# Appendix: Depolarisation of a square array of interface dipoles

## Model, conventions and result

Mg–O units at an oxide–oxide interface are represented by identical point dipoles on a square lattice of spacing $b$ in the plane $z=0$. Their areal density is $N=1/b^2$. Each moment lies along the interface normal $+z$ and is counted positive when its positive end, Mg, faces $+z$. An isolated unit has the bare moment $p_0>0$. In a field $E$ along $z$ it has the moment

$$p=p_0+aE, \qquad a>0. \tag{1}$$

SI units are used, so $a$ is in C m² V⁻¹ and $a/(4\pi\varepsilon_0)$ is a volume. The local environment is vacuum-like: the dipoles interact through $\varepsilon_0$, without image dipoles or further screening. No external field is applied.

The result is

$$p=\frac{p_0}{1+x},\qquad x=\frac{C\,a\,N^{3/2}}{4\pi\varepsilon_0},\qquad C=\sum_{(m,n)\neq(0,0)}\frac{1}{(m^2+n^2)^{3/2}}, \tag{2}$$

where $m$ and $n$ run over all integers and $C$ = 9.0336. The dilute regime is taken as $x<1$, and the dilute limit as $x\to0$.

Both derivations use the field of a point dipole in its own equatorial plane. The potential of a moment $p$ at lateral distance $r$ and height $z$ is $pz/[4\pi\varepsilon_0(r^2+z^2)^{3/2}]$. Hence, at $z=0$,

$$E_z=-\frac{p}{4\pi\varepsilon_0r^3}. \tag{3}$$

## Derivation 1: self-consistent field and a sum over shells

**The moment equations.** Let $p_i$ be the moment at site $i$ and $r_{ij}$ the distance between sites. Equations (1) and (3) give

$$p_i=p_0-\frac{a}{4\pi\varepsilon_0}\sum_{j\neq i}\frac{p_j}{r_{ij}^3}. \tag{4}$$

The sum converges absolutely for bounded moments. The square ring number $m$ around a site holds $8m$ sites, each at a distance of at least $mb$, so the sum of $r_{ij}^{-3}$ is at most $8b^{-3}\sum_m m^{-2}$.

**The uniform solution.** Setting all $p_i=p$ and using $b^{-3}=N^{3/2}$ turns equation (4) into

$$p=p_0-xp, \tag{5}$$

which gives $p=p_0/(1+x)$.

For $x<1$ no other bounded solution exists. The difference $\delta_i$ of two bounded solutions obeys equation (4) without the term $p_0$. Therefore $\sup|\delta_i|\le x\,\sup|\delta_i|$, which forces every $\delta_i$ to vanish.

**The lattice sum.** Group the sites by $q=m^2+n^2$, and let $r_2(q)$ be the number of integer pairs $(m,n)$ with this value. Jacobi's two-square theorem states, for $q\ge1$,

$$r_2(q)=4\sum_{u|q}\chi(u), \tag{6}$$

where $u$ runs over the positive divisors of $q$. The function $\chi(u)$ is $0$ for even $u$, $+1$ for $u=1,5,9,\dots$ and $-1$ for $u=3,7,11,\dots$. Writing $q=uw$ separates the absolutely convergent double sum:

$$C=\sum_{q=1}^{\infty}\frac{r_2(q)}{q^{3/2}}
=4\sum_{w=1}^{\infty}\frac1{w^{3/2}}\sum_{u=1}^{\infty}\frac{\chi(u)}{u^{3/2}}
=4\,\zeta(3/2)\,B. \tag{7}$$

The second factor is $B=\sum_{k=0}^{\infty}(-1)^k(2k+1)^{-3/2}$. To evaluate it, insert

$$\frac1{u^{3/2}}=\frac1{\Gamma(3/2)}\int_0^\infty t^{1/2}e^{-ut}\,dt$$

and sum the geometric series in $e^{-2t}$:

$$B=\frac1{\Gamma(3/2)}\int_0^\infty\frac{t^{1/2}e^{-t}}{1+e^{-2t}}\,dt. \tag{8}$$

Numerically, $\zeta(3/2)$ = 2.61238 and $B$ = 0.864503, so equation (7) gives $C$ = 9.03362. This completes the first derivation.

## Derivation 2: energy minimum and the fields of rows

**The energy.** An isolated unit in a field $E$ is assigned the energy $(p-p_0)^2/(2a)-pE$. Its minimum reproduces equation (1). Two units with moments $p_i$ and $p_j$ have the interaction energy $T_{ij}p_ip_j$, where equation (3) gives $T_{ij}=1/(4\pi\varepsilon_0r_{ij}^3)>0$.

Consider moments that repeat periodically with a square patch of sites. The energy per patch is

$$U=\sum_{i\in\text{patch}}\left[\frac{(p_i-p_0)^2}{2a}+\frac12\,p_i\sum_{j\neq i}T_{ij}p_j\right], \tag{9}$$

where $j$ runs over the infinite array. The factor $1/2$ counts each pair once. Define $K=\sum_{j\neq i}T_{ij}$, which is the same for every site.

**The minimum is uniform for $aK<1$.** For a periodic change $\delta_i$ of the moments, the inequality $\delta_i\delta_j\ge-(\delta_i^2+\delta_j^2)/2$ and the periodicity of the array show that the quadratic part of $U$ is at least

$$\frac{1-aK}{2a}\sum_{i\in\text{patch}}\delta_i^2. \tag{10}$$

Thus $U$ is strictly convex and has one minimum. A lattice translation leaves $U$ unchanged and must map this minimum onto itself, so all its moments are equal.

With equal moments, the energy per site is

$$u(p)=\frac{(p-p_0)^2}{2a}+\frac12Kp^2. \tag{11}$$

The condition $du/dp=(p-p_0)/a+Kp=0$ gives

$$p=\frac{p_0}{1+aK}. \tag{12}$$

**The field of a distant row.** It remains to find $K$, which is done here by solving Laplace's equation for rows. Take first a row of point charges $Q$ at $y=jb$, with $j$ any integer. Its line density has the Fourier series

$$\lambda(y)=\frac Qb\left[1+2\sum_{k=1}^{\infty}\cos\frac{2\pi ky}{b}\right]. \tag{13}$$

At distance $\rho$ from the row, the uniform part produces a potential proportional to $-\ln\rho$. A part with wave number $\kappa$ produces $K_0(\kappa\rho)\cos\kappa y$, the solution that decays away from the row. Here $K_0$ and $K_1$ are modified Bessel functions. Since $K_0(\kappa\rho)$ behaves as $-\ln\rho$ plus a constant near the row, Gauss's law fixes both prefactors. At $y=0$,

$$V(\rho)=\frac{Q}{2\pi\varepsilon_0b}\left[-\ln\rho+2\sum_{k=1}^{\infty}K_0\!\left(\frac{2\pi k\rho}{b}\right)\right]+\text{constant}. \tag{14}$$

A row of normal dipoles has the potential $-(p/Q)\,\partial V/\partial z$, and therefore the field $E_z=(p/Q)\,\partial^2V/\partial z^2$. With $\rho^2=s^2+z^2$, where $s$ is the in-plane distance, this second derivative at $z=0$ equals $V'(s)/s$. Using $K_0'=-K_1$ and $s=lb$ for the row number $l\geq1$,

$$E_z=-\frac{p}{4\pi\varepsilon_0b^3}\left[\frac2{l^2}+\frac{8\pi}{l}\sum_{k=1}^{\infty}k\,K_1(2\pi kl)\right]. \tag{15}$$

**The whole array.** Rows at $+l$ and $-l$ contribute equally. The site's own row contributes $-2\zeta(3)p/(4\pi\varepsilon_0b^3)$ by equation (3). The total field is $-Kp$, so $K=CN^{3/2}/(4\pi\varepsilon_0)$ with

$$C=2\zeta(3)+\frac{2\pi^2}{3}+16\pi\sum_{l=1}^{\infty}\sum_{k=1}^{\infty}\frac kl\,K_1(2\pi kl), \tag{16}$$

where $\sum_l l^{-2}=\pi^2/6$ was used.

Terms with the same product $kl=n$ share one Bessel function. Their total weight is $\sum_{k|n}k^2/n$, which equals $1$, $5/2$, $10/3$ and $21/4$ for $n=1,2,3,4$. The first two terms of equation (16) give 8.98385; the Bessel terms up to $n=4$ add 0.04977. Their sum is $C$ = 9.03362, in agreement with equation (7). Since $aK=x$, equation (12) is the result (2).

## Potential step in the dilute regime

Let $\Delta\phi$ be the plane-averaged potential on the $+z$ side minus that on the $-z$ side. A dipole sheet with moment $Np$ per area is the limit of two charge sheets $\pm\sigma$ at separation $h$, with $\sigma h=Np$. The field between them has magnitude $\sigma/\varepsilon_0$, so

$$\Delta\phi=\frac{Np}{\varepsilon_0}=\frac{p_0}{\varepsilon_0}\,\frac{N}{1+x}. \tag{17}$$

Because $x$ is proportional to $N^{3/2}$,

$$\frac{d\Delta\phi}{dN}=\frac{p_0}{\varepsilon_0}\,\frac{1-x/2}{(1+x)^2}. \tag{18}$$

For $0<x<1$ the slope is positive, while $\Delta\phi/N$ falls as $N$ rises. The step therefore grows sublinearly throughout the dilute regime. The identity

$$\frac1{1+x}=1-x+\frac{x^2}{1+x}$$

gives the dilute expansion

$$\Delta\phi=\frac{p_0}{\varepsilon_0}\left[N-\frac{C\,a}{4\pi\varepsilon_0}N^{5/2}+O(N^4)\right]. \tag{19}$$

The first correction to the linear law is thus of order $N^{5/2}$.

For a numerical model, take an assumed bare moment of 3 D and an assumed polarisability volume $a/(4\pi\varepsilon_0)$ of 3 Å³. The densities below are chosen conditions. The steps belong to this model array.

| $N$ (cm⁻²) | $x$ | $p/p_0$ | $Np_0/\varepsilon_0$ (V) | $\Delta\phi$ (V) |
|---:|---:|---:|---:|---:|
| 2 × 10¹³ | 0.00242 | 0.9976 | 0.2260 | 0.2255 |
| 5 × 10¹³ | 0.00958 | 0.9905 | 0.5651 | 0.5597 |
| 10¹⁴ | 0.0271 | 0.9736 | 1.130 | 1.100 |
| 2 × 10¹⁴ | 0.0767 | 0.9288 | 2.260 | 2.099 |

Between the last two rows the density doubles, while the step rises by a factor of 1.908.

The full step keeps rising with density but falls ever further below the linear law. The plot compares equation (17) with the linear law and with the expansion (19) cut after its $N^{5/2}$ term, for $p_0$ = 3 D and $a/(4\pi\varepsilon_0)$ = 3 Å³, up to a density just below $x=1$. The truncated expansion follows the full step at low density, then passes through a maximum and drops towards zero, while the full step still grows.

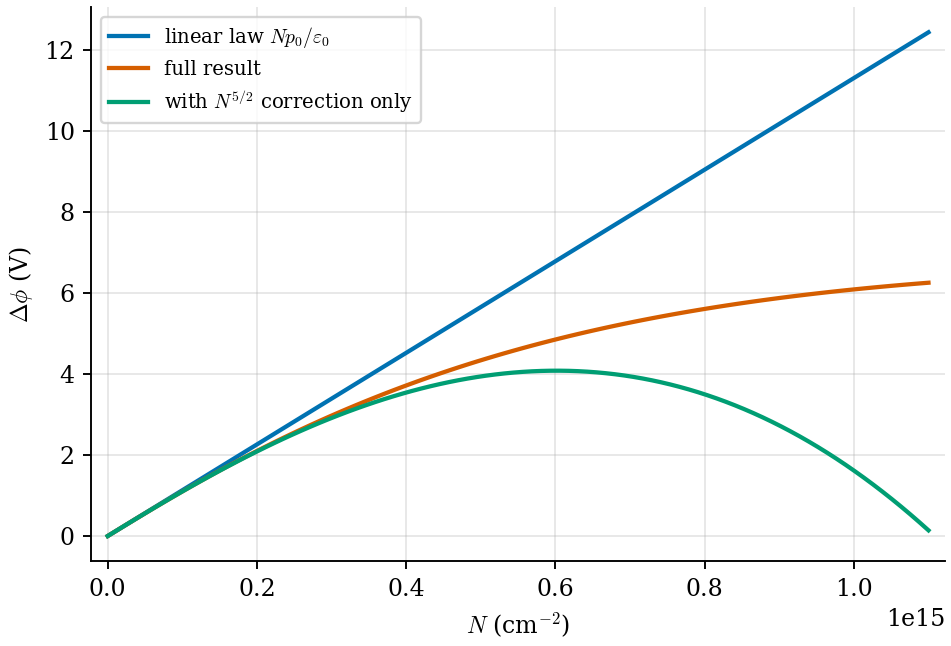

## What each route assumes

**Both routes** assume identical point dipoles normal to the plane, an infinite square lattice, the linear response (1) with the same $p_0$ and $a$ at every density, and interactions through $\varepsilon_0$ alone.

**Derivation 1** assumes that the moments are bounded and that each unit responds to the field of all other units at its site. It needs no energy function. The condition $x<1$ enters through the proof that the uniform solution is the sole bounded one. The value of $C$ rests on Jacobi's two-square theorem.

**Derivation 2** assumes that the response comes from the quadratic energy in equation (9) and that the equilibrium state minimises this energy among periodic arrangements. The condition $x<1$ enters through the proof of convexity. The value of $C$ rests on the direct sum of equation (3) over the site's own row and, for the other rows, on the Fourier series of a row and the solutions $-\ln\rho$ and $K_0(\kappa\rho)\cos\kappa y$ of Laplace's equation.